# Vacancy fraction of rocksalt pseudobinary tellurides

A rocksalt crystal has as many cation sites as anion sites, whereas the formula $(\mathrm{GeTe})_n(\mathrm{Sb_2Te_3})_m$ contains fewer Ge and Sb atoms together than Te atoms whenever $m>0$. If Te fills the anion sites and Ge and Sb occupy cation sites, some cation sites must stay empty. Their fraction is derived below in two ways, from charge neutrality and from the chemical formula. Each question marked **Predict** can be answered from what precedes it, and its answer follows directly.

## Premises and conventions

**P1. Sites.** The crystal is a single phase with the rocksalt structure and cubic cell edge $a$. Its sites are the points

$$\mathbf r=\frac a2\,(i,j,k),$$

with integers $i,j,k$. A site is an *anion site* if $i+j+k$ is even and a *cation site* if $i+j+k$ is odd. The crystal is a cube of $L\times L\times L$ cells, with $L\ge2$ and periodic boundaries, so it has no surface. An atom displaced from its site is still counted as belonging to that site.

**P2. Full Te sublattice.** Every anion site holds one Te atom, and every Te atom sits on an anion site.

**P3. Cation sublattice.** Each cation site holds one Ge atom, holds one Sb atom, or is empty. An empty site is called a *vacancy*. There are no atoms between the sites.

**P4. Charge neutrality.** Following their groups in the periodic table, Ge, Sb and Te are each assigned two valence $s$ electrons and, respectively, 2, 3 and 4 valence $p$ electrons. As a bookkeeping convention, every atom keeps its $s$ pair, Ge and Sb give up their $p$ electrons, and Te completes its $p$ shell to six. The resulting *formal charges*, in units of the elementary charge, are $+2$ for Ge, $+3$ for Sb and $-2$ for Te. An empty site has formal charge zero. The premise is that the formal charges of the crystal add up to zero.

**P5. Composition.** The crystal lies on the *pseudobinary line*, the set of compositions obtained by combining GeTe and $\mathrm{Sb_2Te_3}$:

$$(\mathrm{GeTe})_n(\mathrm{Sb_2Te_3})_m=\mathrm{Ge}_n\mathrm{Sb}_{2m}\mathrm{Te}_{n+3m}.$$

Here $n$ and $m$ are non-negative integers, not both zero. This group of atoms is one *formula unit*, and $L$ is chosen so that the crystal contains a whole number of them.

The rocksalt arrangement enters as a premise, and no energies are compared. The argument therefore applies to a metastable crystal that satisfies P1–P5 in the same way as to a stable one.

The numbers of atoms are written $N_{\mathrm{Ge}}$, $N_{\mathrm{Sb}}$ and $N_{\mathrm{Te}}$, and the number of empty cation sites is $N_{\mathrm v}$. The quantity sought is the *vacancy fraction* $f$, defined as $N_{\mathrm v}$ divided by the number of cation sites, occupied and empty together.

## Step 1. Count the sites

> **Predict.** How many sites of each kind does the crystal contain? Of which kind are the nearest neighbours of an anion site?

Neighbouring grid points are $a/2$ apart, so each of $i,j,k$ takes the $2L$ values from $0$ to $2L-1$. The total number of sites is $(2L)^3=8L^3$.

The quantity $(-1)^{i+j+k}$ equals $+1$ on an anion site and $-1$ on a cation site. Its sum over the crystal is therefore the number of anion sites minus the number of cation sites. The sum factorises:

$$\sum_{i,j,k}(-1)^{i+j+k}=\left[\sum_{i=0}^{2L-1}(-1)^i\right]^3=0.$$

The bracket vanishes because it contains $L$ terms equal to $+1$ and $L$ terms equal to $-1$. The two sublattices thus have the same number of sites,

$$N=4L^3, \tag{1}$$

which is four of each kind per cubic cell.

The nearest neighbours of a site are reached by changing one of the three indices by $\pm1$. There are six such moves, and each reverses the parity of $i+j+k$. Every anion site therefore has six cation sites as nearest neighbours, and every cation site has six anion sites.

## Step 2. Balance the cation sites

Define the occupancies

$$x=\frac{N_{\mathrm{Ge}}}{N},\qquad y=\frac{N_{\mathrm{Sb}}}{N},\qquad f=\frac{N_{\mathrm v}}{N}.$$

> **Predict.** What relation among $x$, $y$ and $f$ follows from P3? What is the chemical formula of the crystal per Te atom?

By P3 each cation site is in one of three states, so $N_{\mathrm{Ge}}+N_{\mathrm{Sb}}+N_{\mathrm v}=N$. Division by $N$ gives the site balance

$$x+y+f=1. \tag{2}$$

By P2 the Te atoms and the anion sites correspond one to one. Together with Step 1 this gives

$$N_{\mathrm{Te}}=N. \tag{3}$$

Equation (3) links the chemistry to the geometry: counting Te atoms is the same as counting cation sites, including the empty ones. The occupancies $x$ and $y$ are consequently also the numbers of Ge and Sb atoms per Te atom. With $\square$ standing for a vacancy, the crystal can be written

$$(\mathrm{Ge}_x\mathrm{Sb}_y\square_f)\,\mathrm{Te},$$

where the parentheses enclose the average content of one cation site.

## Step 3. Balance the charge

> **Predict.** Start from GeTe with every site filled and replace some Ge by Sb, keeping the Te sublattice full. How many vacancies must accompany each Sb atom if the crystal is to remain neutral?

The total formal charge, in units of the elementary charge, is

$$Q=2N_{\mathrm{Ge}}+3N_{\mathrm{Sb}}-2N_{\mathrm{Te}}.$$

P4 sets $Q=0$. Dividing by $N$ and using (3),

$$2x+3y=2. \tag{4}$$

Equation (2) gives $x=1-y-f$. Inserting this into (4),

$$2(1-y-f)+3y=2\quad\Longrightarrow\quad y-2f=0.$$

Putting $y=2f$ back into (2) gives the Ge occupancy, so that

$$y=2f,\qquad x=1-3f. \tag{5}$$

There is **one vacancy for every two Sb atoms**. The three unknowns have been reduced to one, and every crystal that obeys P1–P4 has the form

$$(\mathrm{Ge}_{1-3f}\mathrm{Sb}_{2f}\square_f)\,\mathrm{Te}.$$

Occupancies cannot be negative. The conditions $y\ge0$ and $x\ge0$ therefore restrict the vacancy fraction to $0\le f\le\tfrac13$.

The same balance can be expressed with *effective charges*. The effective charge of a site is defined as its formal charge minus the formal charge it would have in filled GeTe. For Sb on a cation site it is $3-2=+1$, and for a vacancy it is $0-2=-2$. The equation $y-2f=0$ states that these effective charges cancel. In terms of atoms, three Ge with total formal charge $+6$ are replaced by two Sb with total formal charge $+6$, and one of the three sites is left empty.

## Step 4. Fix the ratio of Ge to Sb

> **Predict.** One more equation is needed to determine $f$. Take it from P5, and solve for $f$ in terms of $n$ and $m$. Remember that each $\mathrm{Sb_2Te_3}$ unit brings two Sb atoms.

By P5 the numbers of Ge and Sb atoms stand in the ratio $n:2m$. Written without a division, so that it also covers $n=0$ and $m=0$, this condition is

$$2m\,x=n\,y.$$

Substituting (5),

$$2m(1-3f)=2nf.$$

Dividing by 2 and collecting the terms in $f$ gives $m=(n+3m)f$. The factor $n+3m$ is positive because $n$ and $m$ are not both zero. Hence

$$\boxed{\,f=\frac{m}{n+3m}\,} \tag{6}$$

and, from (5),

$$x=\frac{n}{n+3m},\qquad y=\frac{2m}{n+3m}. \tag{7}$$

The three numerators $n$, $2m$ and $m$ add up to the common denominator, as the site balance (2) requires. Multiplying $n$ and $m$ by the same factor leaves (6) and (7) unchanged, so the result does not depend on the size chosen for the formula unit.

## Step 5. Count again without charges

Steps 3 and 4 used neutrality and the ratio of Ge to Sb. They did not use the Te content stated in P5.

> **Predict.** Can (6) be obtained from the complete formula $\mathrm{Ge}_n\mathrm{Sb}_{2m}\mathrm{Te}_{n+3m}$ without any formal charges? If it can, what does that imply about P4 and P5?

Let the crystal contain $U$ formula units. It then has $U(n+3m)$ Te atoms, and by (3) it has the same number of cation sites. Ge and Sb occupy $U(n+2m)$ of these sites. The remainder is

$$N_{\mathrm v}=U(n+3m)-U(n+2m)=Um.$$

Division by $N=U(n+3m)$ gives (6) again. In this count a GeTe unit brings one cation site and one atom to fill it. An $\mathrm{Sb_2Te_3}$ unit brings three cation sites and two atoms, and so contributes one vacancy.

The two routes agree because neutrality and membership of the pseudobinary line are equivalent conditions. If the composition is that of P5, then

$$Q=U\,[\,2n+6m-2(n+3m)\,]=0.$$

Conversely, suppose that $Q=0$. Then

$$N_{\mathrm{Te}}=N_{\mathrm{Ge}}+\tfrac32N_{\mathrm{Sb}},$$

which requires $N_{\mathrm{Sb}}$ to be even. The atoms can then be grouped, with none left over, into $N_{\mathrm{Ge}}$ units of GeTe and $N_{\mathrm{Sb}}/2$ units of $\mathrm{Sb_2Te_3}$. The composition thus lies on the line.

Neutrality selects the line, and the ratio $n:m$ selects a point on it. Once that point is given, (6) follows from P1–P3, and it does not require the formal charges to be the physical charges of the atoms.

> **Predict.** Equation (6) refers the vacancies to the cation sites. What are the corresponding ratios for all sites and for all atoms?

One formula unit takes up $2(n+3m)$ sites of both kinds and contains $2n+5m$ atoms. The two ratios are

$$\frac{N_{\mathrm v}}{2N}=\frac{m}{2(n+3m)}=\frac f2,\qquad \frac{N_{\mathrm v}}{N_{\mathrm{atoms}}}=\frac{m}{2n+5m}=\frac{f}{2-f}. \tag{8}$$

## Step 6. Follow the pseudobinary line

Let $s=m/(n+m)$ be the mole fraction of $\mathrm{Sb_2Te_3}$ among the GeTe and $\mathrm{Sb_2Te_3}$ units. It runs from $0$ to $1$.

> **Predict.** What is $f$ at the two ends of the line? Between them, does $f(s)$ lie on, above or below the straight line that joins the end values?

Divide the numerator and the denominator of (6) by $n+m$. Since $n+3m=(n+m)+2m$,

$$f=\frac{s}{1+2s}. \tag{9}$$

At $s=0$ the crystal is GeTe and $f=0$. At $s=1$ it is $\mathrm{Sb_2Te_3}$ placed on rocksalt sites, and $f=\tfrac13$. These are the two bounds found in Step 3. The derivatives are

$$\frac{df}{ds}=\frac{1}{(1+2s)^2}>0,\qquad \frac{d^2f}{ds^2}=-\frac{4}{(1+2s)^3}<0,$$

so $f$ rises monotonically and is concave. Its distance above the straight line $s/3$ is

$$f-\frac s3=\frac{2s(1-s)}{3(1+2s)},$$

which is positive for $0<s<1$.

The curvature arises because the two kinds of unit bring different numbers of sites. Measure the composition instead by the share of Te atoms supplied by $\mathrm{Sb_2Te_3}$, namely $w=3m/(n+3m)$. Then (6) becomes the linear relation $f=w/3$.

Step 6 is illustrated by the plot of the vacancy fraction (9) against $s$, together with the straight line $s/3$ that joins GeTe to $\mathrm{Sb_2Te_3}$. The curve rises most steeply at the GeTe end and lies above the straight line everywhere between the two ends. The marked composition $\mathrm{Ge_2Sb_2Te_5}$, at $s=\tfrac13$, has $f$ = 0.20, whereas the straight line would give only 0.11.

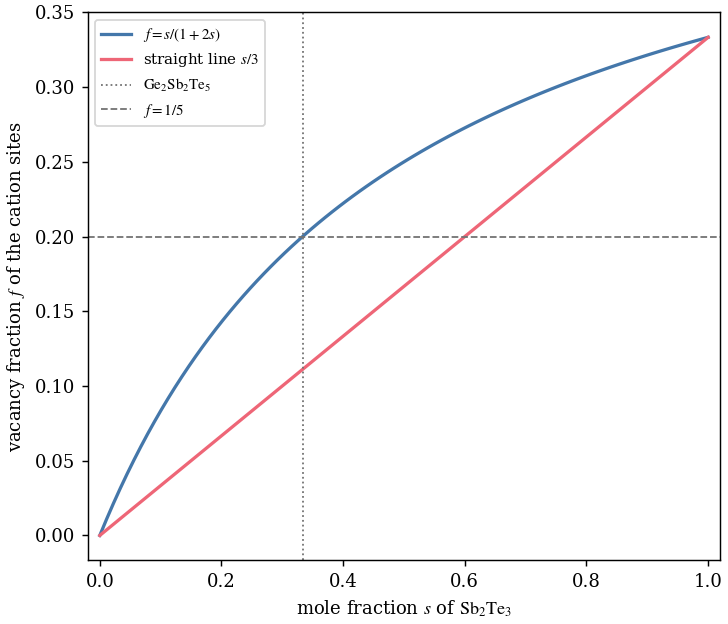

> **Predict.** The atoms of one crystal are redistributed into two rocksalt crystals, one richer in Ge and one richer in Sb. Each obeys P1–P4. Does the total number of vacancies change?

By (5), each of the two crystals contains half as many vacancies as Sb atoms. The total number of Sb atoms is conserved, and so the total number of vacancies is conserved too. The number of cation sites is also conserved, because it equals the number of Te atoms. If the two crystals have $N_1$ and $N_2$ cation sites and vacancy fractions $f_1$ and $f_2$, then

$$f=\frac{N_1f_1+N_2f_2}{N_1+N_2}.$$

This is a lever rule for the vacancy fraction, with the numbers of Te atoms as weights.

## Step 7. Count electrons and neighbours

> **Predict.** With 2, 3 and 4 valence $p$ electrons for Ge, Sb and Te, how does the mean number of $p$ electrons per site vary along the line? Count vacancies as sites.

A pair of sites, one of each kind, holds on average $x$ Ge atoms, $y$ Sb atoms and one Te atom. It therefore carries $2x+3y+4$ valence $p$ electrons. By (4), the mean number per site is

$$\frac{2x+3y+4}{2}=\frac{2+4}{2}=3. \tag{10}$$

The count is the same at every point of the line. Conversely, setting the left side of (10) equal to 3 returns (4). Under P1–P3, a mean of three $p$ electrons per site is therefore equivalent to neutrality.

The mean per *atom* does vary. A pair of sites holds $2-f$ atoms, which gives $6/(2-f)$ electrons of $p$ type per atom. This exceeds 3 whenever vacancies are present.

> **Predict.** How many of the six sites around a Te atom are empty on average? Do you need to know how the vacancies are arranged?

Count the nearest-neighbour pairs that consist of one vacancy and one Te atom. By Step 1 and P2, each vacancy is surrounded by six Te atoms, so there are $6N_{\mathrm v}$ such pairs. They are shared among $N$ Te atoms. The mean number $\bar k$ of vacant neighbours of a Te atom and its mean number $\bar z$ of occupied neighbours are thus

$$\bar k=6f,\qquad \bar z=6(1-f)=\frac{6(n+2m)}{n+3m}. \tag{11}$$

No arrangement was assumed, so (11) holds for ordered and for disordered vacancies. Every Ge and Sb atom keeps six Te neighbours, because the anion sublattice is full.

The mean also constrains the local surroundings. Let $q$ be the fraction of Te atoms with two or more vacant neighbours. These atoms have at most six vacant neighbours, and the others have at most one. Hence $6f\le 6q+(1-q)$, or

$$q\ge\frac{6f-1}{5}. \tag{12}$$

The right side is positive when $f>\tfrac16$, which by (6) means $n<3m$. For these compositions, every arrangement of the vacancies contains Te atoms that adjoin at least two of them.

## Step 8. Find what each premise contributes

In this step $f_0=m/(n+3m)$ denotes the value (6), and $f$ denotes the cation vacancy fraction after a premise has been changed. P5 fixes the ratio

$$\frac{N_{\mathrm{Ge}}+N_{\mathrm{Sb}}}{N_{\mathrm{Te}}}=\frac{n+2m}{n+3m}=1-f_0.$$

> **Predict.** Keep the composition, and therefore the neutrality, but leave a fraction $g$ of the anion sites empty. Does the cation vacancy fraction rise or fall?

Every atom is still on its own sublattice, but (3) is replaced by $N_{\mathrm{Te}}=(1-g)N$. The number of occupied cation sites is then $(1-f_0)(1-g)N$. Equating this to $(1-f)N$ gives

$$f=f_0+g\,(1-f_0). \tag{13}$$

The fraction rises, because the same atoms are spread over more sites. Neutrality by itself therefore does not determine $f$. Since $g\ge0$, the value (6) is the smallest vacancy fraction that the composition allows when every atom is on its own sublattice.

> **Predict.** Now keep the composition and keep every anion site occupied, but allow atoms to sit on the other sublattice. Does exchanging a Te atom with an Sb atom change $f$?

Let $tN$ be the number of Te atoms on cation sites minus the number of Ge and Sb atoms on anion sites. Each Ge or Sb atom on an anion site takes the place of one Te atom, so $N_{\mathrm{Te}}=(1+t)N$. By P5 the total number of atoms is $(2-f_0)N_{\mathrm{Te}}$. All the empty sites are cation sites, and so

$$fN=2N-(2-f_0)(1+t)N,$$

which simplifies to

$$f=f_0-(2-f_0)\,t. \tag{14}$$

An exchange of two atoms leaves $t=0$ and does not change $f$. A net transfer of Te to the cation sublattice lowers $f$, and the vacancies vanish at $t=f_0/(2-f_0)$. 

> **Predict.** Finally, restore P1–P3 and remove some Ge from a pseudobinary crystal, leaving its sites empty. What additional charge is needed to keep the crystal neutral?

Let the crystal carry an additional charge of $h$ elementary charges per anion site, with $h>0$ for holes and $h<0$ for extra electrons. Equation (4) becomes $2x+3y+h=2$. Eliminating $x$ with (2) gives $y-2f+h=0$, or

$$f=\frac{y+h}{2}. \tag{15}$$

Removing $\delta$ Ge atoms per cation site leaves $y=2f_0$ unchanged and makes $f=f_0+\delta$. Equation (15) then gives $h=2\delta$. Each vacancy beyond the number fixed by (6) requires two holes in this bookkeeping. The vacancies counted by (6) require none, because the Sb atoms already compensate them.

## Step 9. Convert to quantities per volume

Return to P1–P5, so that $f$ is given by (6).

> **Predict.** How many vacancies and how many formula units does one cubic cell contain on average?

By (1) a cell of volume $a^3$ has four cation sites, of which $4f$ are empty on average. The number of vacancies per volume is

$$c_{\mathrm v}=\frac{4f}{a^3}=\frac{4m}{(n+3m)\,a^3}. \tag{16}$$

The cell also holds four Te atoms, and a formula unit contains $n+3m$ of them. There are therefore $4/(n+3m)$ formula units per cell. With atomic masses $M_{\mathrm{Ge}}$, $M_{\mathrm{Sb}}$ and $M_{\mathrm{Te}}$, the mass of a formula unit is

$$M=nM_{\mathrm{Ge}}+2mM_{\mathrm{Sb}}+(n+3m)M_{\mathrm{Te}},$$

and the mass density is

$$\rho=\frac{4M}{(n+3m)\,a^3}. \tag{17}$$

For comparison, take a crystal of the same composition and cell edge with all eight sites per cell filled, which is the case $f=0$ of (14). It has $8/(2n+5m)$ formula units per cell, so its density is $\rho_{\mathrm{full}}=8M/[(2n+5m)a^3]$. The ratio of the two densities is

$$\frac{\rho}{\rho_{\mathrm{full}}}=\frac{2n+5m}{2(n+3m)}=1-\frac f2. \tag{18}$$

The relative density deficit equals the fraction of all sites that are empty, as given in (8).

## Numerical illustration: $\mathrm{Ge_2Sb_2Te_5}$

Take $n=2$ and $m=1$, and a model crystal with $L$ = 10 cells along each edge. Assume a cell edge $a$ = 0.6 nm as a round model parameter. The atomic masses are given as 72.63 amu for Ge, 121.76 amu for Sb and 127.60 amu for Te.

> **Predict.** Find the vacancy fraction, the numbers of atoms and vacancies in the cube, and the number of vacancies per volume. Which of these depend on the assumed cell edge?

Equations (6) and (7) give

$$f=\frac{1}{2+3}=\frac15,\qquad x=\frac25,\qquad y=\frac25.$$

One formula unit, with its vacancy shown, is $(\mathrm{Ge_2Sb_2}\square)\mathrm{Te_5}$. By (1) the cube has 4000 sites on each sublattice, and it contains 800 formula units.

| Occupant | Sublattice | Number in the cube | Share of its sublattice |
|---|---|---|---|
| Ge | cation | 1600 | 40 % |
| Sb | cation | 1600 | 40 % |
| vacancy | cation | 800 | 20 % |
| Te | anion | 4000 | 100 % |

The formal charges of Ge and Sb add up to +8000 and those of Te to −8000, so P4 is satisfied. A formula unit has $4+6+20=30$ valence $p$ electrons on ten sites, which is three per site, as (10) requires.

By (11), a Te atom has on average 1.2 vacant and 4.8 occupied neighbouring sites. Since $n<3m$, the bound (12) applies: at least 4 % of the Te atoms adjoin two or more vacancies, whatever the arrangement. None of these counts depends on $a$.

The quantities per volume do depend on the assumed cell edge and are values of the model. The cube has an edge of 6.0 nm, and (16) gives $c_{\mathrm v}$ = 3.70 × 10²¹ vacancies per cm³. The formula unit has a mass of 1026.8 amu, so (17) gives a density of 6.31 g/cm³. With every site filled, the same composition and cell edge would give 7.02 g/cm³.

The density deficit of 10 % equals the fraction of all sites that are empty, in agreement with (18). All of these empty sites belong to the cation sublattice: under P1–P5, rocksalt $\mathrm{Ge_2Sb_2Te_5}$ has **one cation site in five, or 20 %, vacant**.